# Range and dose of molecular hydrogen ions in nitride modification

In the etch cycle treated here, a beam of hydrogen ions modifies the top of a nitride layer, and a second step removes the modified material. The first step is described by two quantities: the distance that the hydrogen travels in the solid, and the number of hydrogen atoms delivered per unit area. Both are derived below for an ion $\mathrm{H}_m^+$ made of $m$ atoms, where $m = 1, 2, 3$ stands for $\mathrm{H}^+$, $\mathrm{H}_2^+$ and $\mathrm{H}_3^+$.

## 1. Premises and conventions

The solid is a model nitride with a flat surface at $x=0$. The **depth** $x$ is measured inwards along the surface normal. The **path length** $s$ is measured from the entry point along the trajectory, whichever way the trajectory turns.

The symbol $E$ is the kinetic energy of the whole ion on arrival, and $\varepsilon$ is the kinetic energy of one hydrogen atom inside the solid. "Atom" means a hydrogen nucleus together with whatever electrons it carries. The stopping force $S=-d\varepsilon/ds$ is an energy per unit length and is positive when the atom slows down. The elementary charge $e$ is positive. The flight time of one atom is $t$, and the exposure time of the wafer is $T$.

Four premises define the problem.

**P1. Beam.** Each ion carries the charge $e$ and has the mass $mM$, where $M$ is the mass of a hydrogen atom and the mass of the missing electron is set to zero. The ions are nonrelativistic and arrive along the normal with one energy $E$. Their current density $J$ is constant and counts the arriving ions alone.

**P2. Splitting.** At the surface the ion separates into its $m$ atoms. The separation gives the atoms no motion relative to one another and leaves the motion of their centre of mass unchanged. The energies of binding, vibration and neutralisation are thus set to zero.

**P3. Independence.** Each atom moves independently of its partners and of the atoms that arrived earlier. It keeps no memory of the ion from which it came. The solid is uniform, thicker than the longest path, and has stopping properties that do not change during the exposure.

**P4. Electronic stopping.** An atom loses energy continuously to the electrons of the solid, according to

$$S(\varepsilon)=-\frac{d\varepsilon}{ds}=k\sqrt{\varepsilon}, \tag{1}$$

down to $\varepsilon=0$, and has no other energy loss. The coefficient $k$ is a positive constant of the solid, per hydrogen atom, with the unit $\mathrm{eV}^{1/2}/\mathrm{nm}$.

## 2. Energy of each atom

By P1, the ion arrives with a speed $V$ given by

$$E=\tfrac12\,mM\,V^2,\qquad V=\sqrt{\frac{2E}{mM}}. \tag{2}$$

By P2, the centre of mass keeps this velocity through the split. The atoms have no relative motion, so each of them also moves with the speed $V$ along the normal. Each has the mass $M$, and its kinetic energy on entry is therefore

$$\varepsilon_0=\tfrac12MV^2=\frac{E}{m}. \tag{3}$$

The $m$ atoms together carry the energy $m\varepsilon_0=E$ and the momentum $mMV$, so the split conserves both. Each atom inherits the full speed of the ion and the share $1/m$ of its energy.

## 3. Path length

### Slowing down along the path

By P3, equation (1) applies to each atom separately, with the initial value (3). While $\varepsilon>0$, the chain rule gives

$$\frac{d\sqrt{\varepsilon}}{ds}=\frac{1}{2\sqrt{\varepsilon}}\,\frac{d\varepsilon}{ds}=-\frac{k}{2}.$$

The square root of the energy thus falls at a constant rate along the path. Integration from the entry point gives

$$\sqrt{\varepsilon(s)}=\sqrt{\varepsilon_0}-\frac{ks}{2}. \tag{4}$$

An atom that stays in the solid comes to rest where the right side vanishes. Call this path length $L$. With $\varepsilon_0=E/m$ from (3),

$$\boxed{\,L=\frac{2\sqrt{\varepsilon_0}}{k}=\frac{2}{k}\sqrt{\frac{E}{m}}\,} \tag{5}$$

At a fixed ion energy the path falls as $1/\sqrt{m}$. At a fixed $m$ it rises as $\sqrt{E}$, so doubling the path takes four times the energy.

Equation (5) can be written as $\sqrt{\varepsilon_0}=kL/2$. Putting this into (4), and the result into (1), gives the energy and the stopping force at each point of the path:

$$\varepsilon(s)=\varepsilon_0\left(1-\frac{s}{L}\right)^2,\qquad S(s)=\frac{k^2}{2}\,(L-s),\qquad 0\le s\le L. \tag{6}$$

The force falls linearly from its entry value to zero, so its average over the path is half the entry value. This accounts for the factor 2 in (5), which is equivalent to $L=2\varepsilon_0/S(\varepsilon_0)$.

### Slowing down in time

For an atom of speed $v$ we have $\varepsilon=Mv^2/2$ and $ds=v\,dt$. It follows that $d\varepsilon/ds=M\,dv/dt$ and $\sqrt{\varepsilon}=v\sqrt{M/2}$. Equation (1) then becomes a friction law, with a force proportional to the speed:

$$\frac{dv}{dt}=-\frac{v}{\tau},\qquad \tau=\frac{\sqrt{2M}}{k}. \tag{7}$$

Its solution is $v=Ve^{-t/\tau}$, and the distance travelled is

$$s(t)=\int_0^t v\,dt'=V\tau\left(1-e^{-t/\tau}\right). \tag{8}$$

At long times the distance tends to $V\tau$. Inserting (2) and (7) gives $V\tau=2\sqrt{E/m}/k$, which is (5) again. The slowing time $\tau$ contains neither $E$ nor $m$. The whole dependence of the path on the ion therefore enters through the arrival speed: at equal energy the heavier ion is slower by the factor $1/\sqrt{m}$, and its atoms lose their speed on the same time scale.

## 4. Hydrogen dose

Each ion carries one elementary charge, so $J/e$ ions arrive per unit area and time. The **ion fluence** after the exposure time $T$ is

$$\Phi=\frac{JT}{e}. \tag{9}$$

Define the **hydrogen dose** $D$ as the number of hydrogen atoms delivered to the surface per unit area. Each ion brings $m$ atoms, so

$$\boxed{\,D=m\,\Phi=\frac{mJT}{e}\,} \tag{10}$$

The dose per ion is $m$, whatever the energy. To convert a measured ion current into a hydrogen dose, one must therefore know which ion carries the current.

Each ion also brings the energy $E$. The power density $P$ and the energy delivered per unit area $W$ are

$$P=\frac{JE}{e},\qquad W=PT=E\,\Phi=\varepsilon_0D. \tag{11}$$

Squaring (5) and multiplying by (10) eliminates $m$:

$$L^2D=\frac{4E\,\Phi}{k^2}=\frac{4W}{k^2}. \tag{12}$$

At a fixed delivered energy, the choice of ion trades path against dose with the product $L^2D$ held constant.

An atom cannot end farther from its entry point than the length of its path. If all atoms stay in the solid and remain where they stop, they lie between $x=0$ and $x=L$. Their number density, averaged over this slab, is

$$\bar n=\frac{D}{L}=\frac{k\,\Phi}{2\sqrt{E}}\;m^{3/2}. \tag{13}$$

One factor $m$ comes from the larger number of atoms, and one factor $\sqrt{m}$ comes from the thinner slab.

## 5. Matching a molecular beam to a proton beam

Call two beams **matched** when their atoms enter with the same energy. By (3), an $\mathrm{H}_m^+$ beam is matched to an $\mathrm{H}^+$ beam of energy $E_1$ when

$$E=mE_1. \tag{14}$$

The table follows from (3), (5), (10), (11) and (13). Each entry is the value for the $\mathrm{H}_m^+$ beam divided by the value for an $\mathrm{H}^+$ beam of energy $E_1$ and current density $J_1$.

| Quantity | Same energy and current: $E=E_1$, $J=J_1$ | Matched, same current: $E=mE_1$, $J=J_1$ | Matched, same dose rate: $E=mE_1$, $J=J_1/m$ |
|---|---|---|---|
| Energy per atom | $1/m$ | 1 | 1 |
| Path length | $1/\sqrt{m}$ | 1 | 1 |
| Dose per ion | $m$ | $m$ | $m$ |
| Time to reach a given dose | $1/m$ | $1/m$ | 1 |
| Power density | 1 | $m$ | 1 |
| Energy per area for a given dose | $1/m$ | 1 | 1 |
| $\bar n$ after a given time | $m^{3/2}$ | $m$ | 1 |

A matched molecular beam delivers a given dose in $1/m$ of the time at the same current, or in the same time at $1/m$ of the current. In both cases the wafer receives the same energy per unit area, because $W=\varepsilon_0D$.

Matching also changes the response to a drift of the ion energy. Differentiating (5) gives

$$\frac{dL}{dE}=\frac{1}{k\sqrt{mE}}=\frac{L}{2E}. \tag{15}$$

Matched beams have the same $L$, while $E$ is $m$ times larger for the molecular ion. To first order, a given error in electronvolts therefore shifts its path by $1/m$ as much. A given percentage error shifts both paths equally.

## 6. From path length to depth

Equation (5) gives a length along the trajectory. To obtain a depth from it, let $\mu=dx/ds$ be the cosine of the angle between the direction of motion and the inward normal.

### The path length bounds the depth

Suppose that, in addition to the loss (1), an atom is deflected by the nuclei of the solid and gives up energy to them, either continuously or in jumps. Each extra loss lowers $\sqrt{\varepsilon}$ further, so (4) turns into the inequality

$$\sqrt{\varepsilon(s)}\le\sqrt{\varepsilon_0}-\frac{ks}{2}.$$

The atom thus stops after a path $s_{\mathrm{end}}$ no longer than $L$. Since $\mu\le1$, its depth at any point of the flight obeys

$$x=\int_0^s\mu\,ds'\le s\le s_{\mathrm{end}}\le L. \tag{16}$$

Equation (5) is therefore an upper bound on the depth reached in flight. The bound is attained by an atom that moves straight along the normal and has no loss other than (1).

### Matching does not depend on the stopping law

The matching condition (14) was obtained without P4. Under P1 to P3, an atom from a matched molecular ion enters the same solid with the same velocity as an atom from the proton beam, and then moves independently of all others. Its trajectory therefore has the same probability distribution, whatever the laws of stopping and scattering are.

At equal hydrogen dose, matched beams consequently give the same expected hydrogen profile, the same expected profile of deposited energy and the same expected number of reflected atoms.

### A scattering law that preserves the factor $1/\sqrt{m}$

Keep P4 and add deflections that change the direction without changing the energy. Assume that they occur at random at a constant rate $\nu$ per unit time. Assume also that successive deflections are independent, with a uniform azimuth and with a distribution of the deflection angle $\chi$ that does not depend on the speed.

The speed still follows (7). With $dx=\mu v\,dt$, $L=V\tau$ and the variable $y=t'/\tau$, the depth is

$$x(t)=\int_0^t\mu(t')\,Ve^{-t'/\tau}\,dt'=L\int_0^{t/\tau}\mu(\tau y)\,e^{-y}\,dy. \tag{17}$$

The statistics of the last integral contain neither $E$ nor $m$. The distribution of $x/L$ is thus the same for all beams, and so is the fraction of trajectories that return to $x=0$ and leave the solid. Under this scattering law the whole depth profile of the retained atoms scales with $L$, and hence with $\sqrt{E/m}$.

The mean displacement can be found in closed form if the medium is continued to both sides of the entry plane, so that no trajectory is cut off. At one deflection, the new direction has the component $\cos\chi$ along the old direction. Its transverse component averages to zero because the azimuth is uniform. Each deflection therefore multiplies the mean of $\mu$ by $c=\langle\cos\chi\rangle$, taken to be less than 1.

The number $j$ of deflections in a time $t$ has a Poisson distribution with mean $\nu t$, and $\mu=1$ on entry. Hence

$$\langle\mu(t)\rangle=\sum_{j=0}^{\infty}e^{-\nu t}\,\frac{(\nu t)^j}{j!}\,c^{\,j}=e^{-t/\tau_d},\qquad \tau_d=\frac{1}{\nu(1-c)}.$$

The time $\tau_d$ measures how long an atom remembers its direction. Averaging (17) and letting $t\to\infty$ gives the mean final displacement along the normal in the continued medium:

$$\langle x\rangle=V\int_0^\infty e^{-t/\tau}\,e^{-t/\tau_d}\,dt=\frac{L}{1+\tau/\tau_d}. \tag{18}$$

The straight path is recovered in the limit $\tau_d\to\infty$.

## 7. Modified depth per cycle

Two further premises turn path and dose into a thickness removed per cycle.

**P5. Straight paths.** The atoms are not deflected, so $x=s$. The energy that an atom loses is deposited at the depth where it is lost.

**P6. Threshold.** The model nitride is modified wherever the energy deposited per unit volume during one exposure reaches a value $u_c$. The removal step takes away all modified material and leaves the rest. Deposits below the threshold do not carry over to the next cycle.

By P5 and (6), one atom deposits the energy $S(x)\,dx$ between $x$ and $x+dx$. With $D$ atoms per unit area, the deposited energy per unit volume is

$$u(x)=D\,S(x)=\frac{Dk^2}{2}\,(L-x),\qquad 0\le x\le L, \tag{19}$$

and it is zero beyond $L$. Its integral over depth is $Dk^2L^2/4$, which equals $W$ by (12), so the profile accounts for all the delivered energy.

The profile is highest at the surface. Modification therefore begins when $u(0)=u_c$, at the onset dose

$$D_0=\frac{2u_c}{k^2L}=\frac{u_c}{k\sqrt{E/m}}. \tag{20}$$

For $D\ge D_0$, the modified layer extends to the depth $d$ at which $u(d)=u_c$. Solving (19) for this depth gives

$$d=L-\frac{2u_c}{k^2D}=L\left(1-\frac{D_0}{D}\right). \tag{21}$$

By P6, $d$ is also the etch per cycle. It rises with dose and tends to $L$, so the modification step is self-limiting. The energy per atom sets the limit $L$, and the hydrogen dose sets the shortfall $2u_c/(k^2D)$.

To reach a fraction $p$ of the limit, with $0<p<1$, equation (21) requires $D=D_0/(1-p)$. By (10) and (20) the exposure time is

$$T_p=\frac{eD_0}{(1-p)\,mJ}=\frac{e\,u_c}{(1-p)\,Jk\sqrt{mE}}. \tag{22}$$

At the same current and the same ion energy, the molecular beam saturates in $1/\sqrt{m}$ of the time, at $1/\sqrt{m}$ of the depth. At the same current and the matched energy, it saturates in $1/m$ of the time, at the same depth.

### Which ion modifies deeper at the same energy?

Let $d_1$ and $d_m$ be the depths for $\mathrm{H}^+$ and for $\mathrm{H}_m^+$ with $m>1$, at equal $E$ and $\Phi$. When both beams are past onset, (5), (10) and (21) give

$$d_1-d_m=\frac{2\sqrt{E}}{k}\left(1-\frac{1}{\sqrt m}\right)-\frac{2u_c}{k^2\Phi}\left(1-\frac1m\right).$$

Because $1-1/m=(1-1/\sqrt m)(1+1/\sqrt m)$, the difference vanishes at the fluence

$$\Phi_\times=\frac{u_c}{k\sqrt{E}}\left(1+\frac{1}{\sqrt m}\right). \tag{23}$$

This is the sum of the onset fluences $D_0/m$ of the two beams, so both are indeed past onset there. Between its own onset and $\Phi_\times$, the molecular beam modifies deeper because of its larger dose. Above $\Phi_\times$, the proton beam modifies deeper because of its longer path.

## 8. A beam that contains both ions

Now let a fraction $f>0$ of the ions be $\mathrm{H}^+$ and the rest $\mathrm{H}_3^+$, with each species obeying the premises. Give both the same energy $E$, as holds for singly charged ions that fall from rest through the same static potential drop without collisions.

The mean dose per ion is $f+3(1-f)=3-2f$. By (5) there are two path lengths: $L_3$ for the atoms from $\mathrm{H}_3^+$, and $L_1=\sqrt3\,L_3$ for those from $\mathrm{H}^+$. By P3 the two profiles (19) add:

$$u(x)=\frac{k^2\Phi}{2}\Big[f\,(L_1-x)_+ +3(1-f)\,(L_3-x)_+\Big]. \tag{24}$$

Here $(z)_+$ means $z$ for positive $z$ and zero otherwise. For $x\ge L_3$ the second term vanishes. The edge of the modified layer therefore passes $L_3$ when the first term reaches $u_c$ at that depth, which happens at the fluence

$$\Phi_*=\frac{2u_c}{f\,k^2\,(L_1-L_3)}. \tag{25}$$

At larger fluences, solving $u(d)=u_c$ gives

$$d=L_1-\frac{2u_c}{k^2f\,\Phi}. \tag{26}$$

The limiting depth is thus $L_1$ for any nonzero proton fraction. The fraction determines the fluence needed to approach it. To keep the etch per cycle at or below $L_3$, the exposure must satisfy $\Phi\le\Phi_*$.

## 9. Numerical illustration: $\mathrm{H}_3^+$ at 300 eV matched to $\mathrm{H}^+$ at 100 eV

Beam A is $\mathrm{H}^+$ at 100 eV. Beam B is $\mathrm{H}_3^+$ at 300 eV, which is matched to A by (14). Beam C is $\mathrm{H}^+$ at 300 eV, which has the same ion energy as B. Each beam has a current density of 0.1 mA/cm² and runs for 5 s, so by (9) the ion fluence is 3.12 × 10¹⁵ cm⁻². The mass of a hydrogen atom is 1.008 amu.

The model nitride has an assumed stopping force of 10 eV/nm at an atom energy of 100 eV. By (1), this makes $k$ equal to 1 $\mathrm{eV}^{1/2}/\mathrm{nm}$. Its assumed modification threshold is 100 eV/nm³. All lengths and times below belong to this model, and the last three rows of the table also rest on P5 and P6.

| Quantity | A: $\mathrm{H}^+$ | B: $\mathrm{H}_3^+$ | C: $\mathrm{H}^+$ |
|---|---|---|---|
| Ion energy $E$ (eV) | 100 | 300 | 300 |
| Energy per atom, (3) (eV) | 100 | 100 | 300 |
| Path length $L$, (5) (nm) | 20 | 20 | 34.6 |
| Dose per ion | 1 | 3 | 1 |
| Hydrogen dose $D$, (10) (cm⁻²) | 3.12 × 10¹⁵ | 9.36 × 10¹⁵ | 3.12 × 10¹⁵ |
| Power density $P$, (11) (mW/cm²) | 10 | 30 | 30 |
| Slope $dL/dE$, (15) (nm/eV) | 0.100 | 0.0333 | 0.0577 |
| Onset dose $D_0$, (20) (cm⁻²) | 1.00 × 10¹⁵ | 1.00 × 10¹⁵ | 5.77 × 10¹⁴ |
| Modified depth $d$, (21) (nm) | 13.6 | 17.9 | 28.2 |
| Time to reach 90% of $L$, (22) (s) | 16.0 | 5.34 | 9.25 |

**Same ion energy, B against C.** The atoms of B have a path shorter by the factor $1/\sqrt3$, and there are three times as many of them. The crossover fluence (23) is reached after 1.46 s. The exposure of 5 s is longer than this, so C modifies deeper than B.

The exposure time $T$ runs along the logarithmic axis of the figure, which shows the modified depth (21) for the three beams at 0.1 mA/cm². Beam B passes its onset first, but C overtakes it at 1.46 s and tends to the longer path of 34.6 nm. The matched beams A and B share the limit of 20 nm, and B reaches each depth below it in one third of the time that A needs.

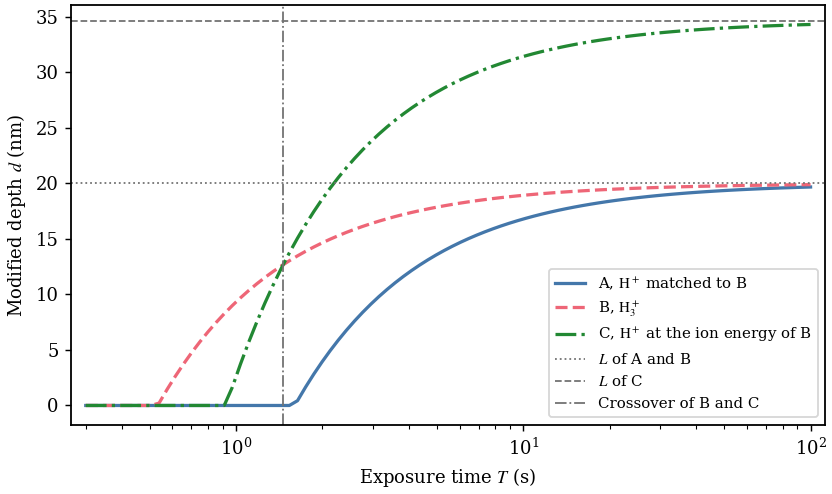

**Protons mixed into B.** If 10% of the ions in B are protons of the same energy, the mean dose per ion falls to 2.80. By (25), the modified layer passes 20 nm after 21.9 s. It then grows towards 34.6 nm according to (26).

**Deflection.** The atoms of A and B enter at 138 km/s and have the slowing time 145 fs, from (2) and (7). Replace the straight paths by the scattering law of Section 6, with an assumed direction memory time $\tau_d$ of 20 fs. Equation (18) then gives a mean displacement in the continued medium of 2.43 nm for both A and B, and 4.21 nm for C. These are shorter than the path lengths by a common factor of 8.23, so the match of A to B and the ratio $\sqrt3$ between C and B both survive.

**Matched beams, B against A.** Both beams give each atom a path of 20 nm, and B delivers three times the hydrogen dose at the same current. With straight paths, B reaches a modified depth of 18 nm in 5.34 s, against 16.0 s for A. It does so at three times the power density, so both beams deliver the same 160 mJ/cm² in reaching that depth.